## Limits and scaling of the energy of a configuration state function

### The exchange identity

Take real orthonormal orbitals $\phi_p$ and fermion operators $a_{p\mu}$ with spin label $\mu$. In terms of

$$\hat E_{pq}=\sum_\mu a^\dagger_{p\mu}a_{q\mu},\qquad \hat e_{pqrt}=\sum_{\mu\nu}a^\dagger_{p\mu}a^\dagger_{r\nu}a_{t\nu}a_{q\mu}=\hat E_{pq}\hat E_{rt}-\delta_{qr}\hat E_{pt},$$

a spin-free Hamiltonian reads

$$\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\frac12\sum_{pqrt}(pq|rt)\,\hat e_{pqrt}.\tag{1}$$

Here $h_{pq}$ contains the kinetic energy and nuclear attraction, and $(pq|rt)$ is the Coulomb repulsion between the densities $\phi_p\phi_q$ and $\phi_r\phi_t$. Orbital $p$ has occupation $\hat n_p=\hat E_{pp}$ and, in units of $\hbar$, spin $\hat{\mathbf s}_p=\frac12\sum_{\mu\nu}a^\dagger_{p\mu}\boldsymbol\tau_{\mu\nu}a_{p\nu}$, where $\boldsymbol\tau$ denotes the Pauli matrices.

For $p\ne q$, one anticommutation gives $\hat e_{pqqp}=-\hat X$, with $\hat X=\sum_{\mu\nu}a^\dagger_{p\mu}a_{p\nu}a^\dagger_{q\nu}a_{q\mu}$. The completeness relation $\boldsymbol\tau_{\mu\nu}\cdot\boldsymbol\tau_{\mu'\nu'}=2\delta_{\mu\nu'}\delta_{\nu\mu'}-\delta_{\mu\nu}\delta_{\mu'\nu'}$ gives $4\,\hat{\mathbf s}_p\cdot\hat{\mathbf s}_q=2\hat X-\hat n_p\hat n_q$. Eliminating $\hat X$ yields the Dirac exchange identity

$$\hat e_{pqqp}=-\left(\tfrac12\hat n_p\hat n_q+2\,\hat{\mathbf s}_p\cdot\hat{\mathbf s}_q\right),\qquad p\ne q.\tag{2}$$

For two singly occupied orbitals the bracket is $+1$ on the triplet and $-1$ on the singlet, so it interchanges the two spins.

### The diagonal energy

A configuration state function (CSF) has definite occupations $n_p$, total spin $S$ and projection $S_z$. Its energy comes from the terms of (1) that conserve every occupation: $\hat E_{pp}$, $\hat e_{pppp}=\hat n_p(\hat n_p-1)$ and, for $p\ne q$, $\hat e_{ppqq}=\hat n_p\hat n_q$ and $\hat e_{pqqp}$. With $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|qp)$,

$$E=\sum_p n_ph_{pp}+\sum_{p:\,n_p=2}J_{pp}+\sum_{p<q}\left[n_pn_q\left(J_{pq}-\tfrac12K_{pq}\right)-2K_{pq}\langle\hat{\mathbf s}_p\cdot\hat{\mathbf s}_q\rangle\right].\tag{3}$$

Each $K_{pq}$ is the Coulomb self-energy of a real density and is therefore non-negative. The operator $\hat{\mathbf s}_p$ annihilates an empty or doubly occupied orbital, so the last term involves the singly occupied orbitals, called open shells.

Number the open shells $k=1,\dots,m$ and set $\hat{\mathbf S}_k=\hat{\mathbf s}_1+\dots+\hat{\mathbf s}_k$. A Gelfand state is a CSF in which each partial spin has a definite value, with $S_0=0$, $S_k=S_{k-1}\pm\frac12\ge0$ and $S_m=S$. Squaring $\hat{\mathbf S}_k=\hat{\mathbf S}_{k-1}+\hat{\mathbf s}_k$ gives

$$\sum_{p<k}\langle\hat{\mathbf s}_p\cdot\hat{\mathbf s}_k\rangle=\tfrac12\left[S_k(S_k+1)-S_{k-1}(S_{k-1}+1)-\tfrac34\right].\tag{4}$$

This equals $S_{k-1}/2$ for an upward step and $-(S_{k-1}+1)/2$ for a downward step. It fixes the spin term of (3) whenever $K_{pk}$ is the same for all open shells $p<k$.

The exchange energy among the open shells is

$$E_{\rm ex}=-\sum_{p<q\le m}K_{pq}\left(\tfrac12+2\langle\hat{\mathbf s}_p\cdot\hat{\mathbf s}_q\rangle\right).\tag{5}$$

If all these integrals have one value $K_0$, the sum of (4) over $k$ telescopes to $\frac12[S(S+1)-3m/4]$, and

$$E_{\rm ex}=-K_0\left[\tfrac14m(m-4)+S(S+1)\right],\tag{6}$$

whatever the intermediate spins. For $m=3$ the quartet has $E_{\rm ex}=-3K_0$ and both doublets have $E_{\rm ex}=0$.

### Dimensions and a model of nitrogen

Take nonrelativistic electrons and a fixed point nucleus of charge $Ze$. The constants $\hbar$, $m_e$ and $e^2/4\pi\varepsilon_0$ form one length $a_0$, one energy $E_h=$ 27.21 eV and no pure number. We use $a_0$ and $E_h$ as units.

The dilation $\phi(\mathbf r)\to\zeta^{3/2}\phi(\zeta\mathbf r)$ multiplies kinetic energies by $\zeta^2$, and the nuclear attraction and every $J$ and $K$ by $\zeta$. Occupations and spin correlations do not change. The dimensionless parameters to be varied are $Z$, the pair $m$ and $S$, the ratios among the $K_{pq}$, and the ratio of an orbital splitting to $K_0$.

Write $x,y,z$ for the real $2p$ orbitals. The quartet of $1s^22s^2xyz$ is antisymmetric in these three spatial functions. It is thus invariant under spatial rotations and odd under inversion: it is the $^4S$ term of nitrogen.

We assume hydrogenic orbitals with one common exponent $\zeta$, and all numbers for nitrogen below belong to this model. At $\zeta=1$ the radial functions, multiplied by $r$, are

$$P_{1s}=2re^{-r},\qquad P_{2s}=\frac{r(1-r/2)e^{-r/2}}{\sqrt2},\qquad P_{2p}=\frac{r^2e^{-r/2}}{\sqrt{24}}.$$

The multipole expansion of the repulsion reduces $J$ and $K$ to the Slater integrals

$$F^\ell=\iint P_a^2(r)P_b^2(r')\frac{r_<^\ell}{r_>^{\ell+1}}\,dr\,dr',\qquad G^\ell=\iint P_a(r)P_b(r)P_a(r')P_b(r')\frac{r_<^\ell}{r_>^{\ell+1}}\,dr\,dr',$$

where $r_<$ and $r_>$ are the smaller and larger radius. An $s$–$p$ overlap density is a pure dipole with angular factor $1/3$. The Legendre polynomial of second degree in $\cos\theta$ averages to $2/5$ over $z$ and to $-1/5$ over $x$, and products of these averages give the factors of $F^2$ in $J$. Invariance of the self-repulsion under a rotation of $x$ into $(x+y)/\sqrt2$ gives $J_{xx}=J_{xy}+2K_{xy}$.

| Pair | $J$ at $\zeta=1$ | $K$ at $\zeta=1$ |
|---|---|---|
| $1s,1s$ | $F^0=$ 0.6250 | |
| $2s,2s$ | $F^0=$ 0.1504 | |
| $1s,2s$ | $F^0=$ 0.2099 | $G^0=$ 0.02195 |
| $1s,2p$ | $F^0=$ 0.2428 | $G^1/3=$ 0.01707 |
| $2s,2p$ | $F^0=$ 0.1621 | $G^1/3=$ 0.02930 |
| $x,x$ | $F^0+4F^2/25=$ 0.1957 | |
| $x,y$ | $F^0-2F^2/25=$ 0.1746 | $\kappa=3F^2/25=$ 0.01055 |

With these entries, (3) and (6) give the repulsion in the quartet as $W\zeta$, where

$$W=J_{1s,1s}+J_{2s,2s}+4J_{1s,2s}-2K_{1s,2s}+3(2J_{1s,2p}-K_{1s,2p})+3(2J_{2s,2p}-K_{2s,2p})+3(J_{xy}-\kappa).\tag{7}$$

Its value is $W=$ 4.3535. An orbital of principal quantum number $n$ has $h_{pp}=(\zeta^2-2Z\zeta)/2n^2$. Summing $1/2n^2$ over the seven electrons gives $T=13/8$, so

$$E(\zeta)=T\zeta^2-2TZ\zeta+W\zeta.$$

For $Z>\sigma$ the minimum lies at

$$\zeta=Z-\sigma,\qquad E=-T(Z-\sigma)^2,\qquad \sigma=\frac{W}{2T}.\tag{8}$$

The screening constant is $\sigma=$ 1.340. For nitrogen, $Z=$ 7, we obtain $\zeta=$ 5.660, $E=$ −52.07 $E_h$ and an open-shell exchange integral $K_0=\kappa\zeta$ of 1.62 eV.

### Large and small nuclear charge

Rescaling all coordinates by $1/Z$ turns the Hamiltonian into $Z^2(\hat H_0+\hat V/Z)$, where $\hat H_0$ describes independent electrons around a unit charge and $\hat V$ is their repulsion. The coupling constant is therefore $1/Z$.

The lowest level of $\hat H_0$ has two electrons with $n=1$ and five with $n=2$. In it, $S=3/2$ requires three open shells, and odd parity then makes $2s$ the closed one. Our CSF is thus the single state of its symmetry in that level for given $S_z$, and first-order perturbation theory gives the eigenvalue as $-TZ^2+WZ+O(1)$. Equation (8) has the same two leading terms:

$$E=-TZ^2+WZ-\frac{W^2}{4T}.\tag{9}$$

The constant is the gain from changing the exponent from $Z$ to $Z-\sigma$. The first two terms have equal magnitude at $Z=2\sigma=$ 2.68. Nitrogen lies above this crossover, and its three terms are −79.62, 30.47 and −2.92 $E_h$.

With the orbitals of the quartet, the doublets of $xyz$ lie higher by $\Delta=3K_0=3\kappa(Z-\sigma)$. The gap grows linearly while the total energy grows quadratically:

$$\frac{\Delta}{|E|}=\frac{3\kappa}{T(Z-\sigma)}=\frac{3\kappa}{TZ}\left[1+\frac{\sigma}{Z}+O(Z^{-2})\right].\tag{10}$$

| $Z$ | $\zeta$ | $-E/E_h$ | $\Delta$ (eV) | $\Delta/\lvert E\rvert$ (%) |
|---|---|---|---|---|
| 7 | 5.660 | 52.07 | 4.87 | 0.344 |
| 14 | 12.66 | 260.5 | 10.9 | 0.154 |
| 28 | 26.66 | 1155 | 23.0 | 0.0730 |

In the opposite limit, $Z\to\sigma$ from above, the mean $2p$ radius $5/\zeta$ diverges and $E$ vanishes quadratically. Since $\Delta$ vanishes linearly, we now let the doublet take its own exponent. Replacing $W$ by $W+3\kappa$ lowers that exponent by $\zeta_0=3\kappa/2T=$ 0.00974, and the gap becomes

$$\Delta_{\rm rel}=T\left[\zeta^2-(\zeta-\zeta_0)^2\right]=3\kappa\zeta\left(1-\frac{\zeta_0}{2\zeta}\right),\qquad \zeta=Z-\sigma>\zeta_0.\tag{11}$$

Relaxation halves the gap as $\zeta\to\zeta_0$, and below this crossover the doublet has no minimum at a positive exponent. For nitrogen it reduces the gap by 0.086 %.

A further crossover follows from removing one electron. The triplet of $1s^22s^2xy$ has $T'=3/2$, and its $W'$ is (7) with the three factors 3 replaced by 2, 2 and 1. This gives $\sigma'=W'/2T'=$ 1.087. The seven-electron energy is the lower of the two above

$$Z_{\rm i}=\frac{\sqrt T\,\sigma-\sqrt{T'}\,\sigma'}{\sqrt T-\sqrt{T'}},$$

which equals 7.52. Nitrogen falls below $Z_{\rm i}$, so a common exponent does not bind its seventh electron. Both energies are variational upper bounds, and their order does not decide the binding in the atom itself.

### Few and many open shells

Hold the common integral $K_0$ fixed and vary $m$ and $S$. By (6), neighbouring spins are separated by $E_{\rm ex}(S-1)-E_{\rm ex}(S)=2SK_0$, so the highest spin lies lowest. With the polarisation $\eta=2S/m$, equation (6) becomes

$$E_{\rm ex}=-\frac{K_0m^2}{4}\left[1+\eta^2-\frac{4-2\eta}{m}\right].\tag{12}$$

For large $m$, full polarisation doubles the exchange energy of a singlet. For even $m$ the ratio of the singlet value to the high-spin value is

$$\frac{m-4}{2(m-1)}=\frac12-\frac{3}{2m}+O(m^{-2}).$$

At the small end, $m=2$, the ratio is $-1$: the singlet has $+K_0$ and the triplet $-K_0$. The singlet exchange energy changes sign at $m=4$.

The spin correlation averaged over the $m(m-1)/2$ pairs is

$$\overline{\langle\hat{\mathbf s}_p\cdot\hat{\mathbf s}_q\rangle}=\frac{S(S+1)-3m/4}{m(m-1)}.$$

It runs from $-3/[4(m-1)]$ for a singlet to $1/4$ for the highest spin. As a function of $S$ it vanishes at

$$S_*=\frac{\sqrt{1+3m}-1}{2}=\frac{\sqrt{3m}}{2}-\frac12+O(m^{-1/2}).\tag{13}$$

The spin term of (3) lowers the energy for $S>S_*$ and raises it for $S<S_*$. The crossover polarisation $2S_*/m$ falls as $\sqrt{3/m}$ for large $m$. Nitrogen has $S_*=$ 1.08, between its doublets and its quartet, which the spin term shifts up and down respectively by $3K_0/2$, or 2.44 eV.

### Unequal exchange integrals

Keep three open shells, and treat $K_{12}$, $K_{13}$ and $K_{23}$ as independent parameters. The Gelfand doublets with $S_z=1/2$ and $S_2=0$ or $1$ are

$$|A\rangle=\frac{|\uparrow\downarrow\uparrow\rangle-|\downarrow\uparrow\uparrow\rangle}{\sqrt2},\qquad |B\rangle=\frac{2|\uparrow\uparrow\downarrow\rangle-|\uparrow\downarrow\uparrow\rangle-|\downarrow\uparrow\uparrow\rangle}{\sqrt6}.$$

By (2), the exchange operator is minus the sum of the spin interchanges weighted by $K_{pq}$. In this basis it is

$$\begin{pmatrix}d&v\\v&-d\end{pmatrix},\qquad d=K_{12}-\tfrac12(K_{13}+K_{23}),\qquad v=\tfrac{\sqrt3}{2}(K_{13}-K_{23}).\tag{14}$$

The diagonal energies (5) are $\pm d$, and the eigenvalues are $\pm\lambda$ with

$$\lambda=\sqrt{d^2+v^2}\simeq\begin{cases}|d|+\dfrac{v^2}{2|d|},&|v|\ll|d|,\\ |v|+\dfrac{d^2}{2|v|},&|d|\ll|v|.\end{cases}\tag{15}$$

The basis state of lower diagonal energy has weight $w=\frac12(1+|d|/\lambda)$ in the lower eigenstate. For $|v|\ll|d|$ the diagonal energies are correct through first order in $v$. The crossover $|v|=|d|$ depends on the pattern of the differences among the integrals and not on their overall size.

For example, $K_{12}=K_0$, $K_{13}=K_0(1+\epsilon)$ and $K_{23}=K_0(1-\epsilon)$ give $d=0$. The diagonal energies coincide, while the eigenvalues are split by $2\sqrt3\,|\epsilon|K_0$. With the $K_0$ of nitrogen and an assumed $\epsilon=$ 0.1, this splitting is 0.563 eV.

The quartet has exchange energy $-(K_{12}+K_{13}+K_{23})$, and

$$\lambda^2=(K_{12}+K_{13}+K_{23})^2-3(K_{12}K_{13}+K_{12}K_{23}+K_{13}K_{23}).$$

No choice of non-negative exchange integrals therefore puts a doublet of this configuration below the quartet.

### Weak and strong orbital splitting

Return to equal integrals and add a term $-\delta\,\hat n_z$ with $\delta\ge0$. We keep the orbitals fixed and restrict the Hamiltonian to the states of $1s^22s^22p^3$, taking all integrals at the exponent (8). The spherical core contributes equally to all these states. Energies are measured from the quartet, which has $n_z=1$ and a repulsion $3J_{xy}-3K_0$ among its $p$ electrons.

By (3), the doublet $z^2x$ has repulsion $J_{zz}+2J_{xy}-K_0=3J_{xy}+K_0$, so its diagonal energy is $4K_0-\delta$. That of $y^2x$ is $4K_0+\delta$. Reflections in the three coordinate planes separate these two CSFs from all others. They are coupled by the term $\frac12K_0(\hat e_{yzyz}+\hat e_{zyzy})$ of (1), which transfers an electron pair with matrix element $K_0$.

Apart from the common shift $4K_0$, this is (14) with $d=-\delta$ and $v=K_0$, and the eigenvalues are $4K_0\pm\sqrt{K_0^2+\delta^2}$. The pair $z^2y$, $x^2y$ gives the same values. The pair $x^2z$, $y^2z$ stays at $3K_0$ and $5K_0$, and the two doublets of $xyz$ stay at $3K_0$.

At $\delta=0$ there are thus five doublets at $3K_0$ and three at $5K_0$. These are the $^2D$ and $^2P$ terms, at 4.87 and 8.12 eV in the nitrogen model. The diagonal energy $4K_0$ lies midway between them.

For any $\delta\ge0$ the lowest doublet lies at

$$\Delta(\delta)=4K_0-\sqrt{K_0^2+\delta^2}\simeq\begin{cases}3K_0-\dfrac{\delta^2}{2K_0},&\delta\ll K_0,\\ 4K_0-\delta-\dfrac{K_0^2}{2\delta},&\delta\gg K_0.\end{cases}\tag{16}$$

A weak splitting acts in second order on a nearly equal mixture of two CSFs. A strong splitting selects $z^2x$ or $z^2y$, whose diagonal energy then exceeds the eigenvalue by $K_0^2/2\delta$ to leading order. The crossover between these regimes lies at $\delta=K_0$.

The lowest state changes from quartet to doublet where $\Delta(\delta)=0$, at

$$\delta_c=\sqrt{15}\,K_0=\sqrt{15}\,\kappa\,(Z-\sigma).\tag{17}$$

Both crossovers grow linearly with $Z$, in the fixed ratio $\sqrt{15}$. At $\delta_c$ the dominant CSF has weight $w=\frac12(1+\sqrt{15}/4)=$ 0.984, and the diagonal energy alone would place the crossing at $4K_0$, too high by 3.3 %. For the nitrogen model the mixing crossover is at 1.62 eV, the change of spin is at 6.29 eV, and its diagonal estimate is 6.50 eV.

The lowest doublet starts flat at $3K_0$, a full $K_0$ below the diagonal energy of $z^2x$, and beyond $\delta\approx K_0$ bends towards that straight line. The figure shows both energies, measured from the quartet, against $\delta$ at fixed orbitals; with $K_0$ as the unit on both axes, the curves are the same for every $Z$. The doublet approaches the line from below and so crosses the quartet at $\delta_c$, slightly before the diagonal energy does at $4K_0$.

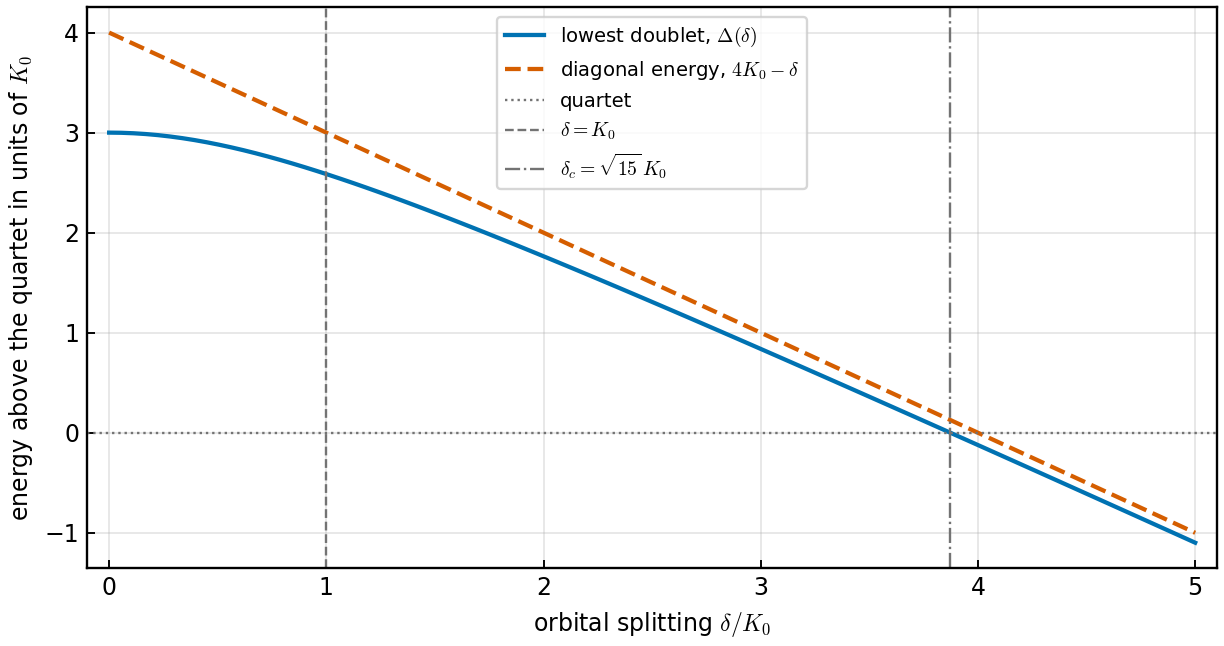

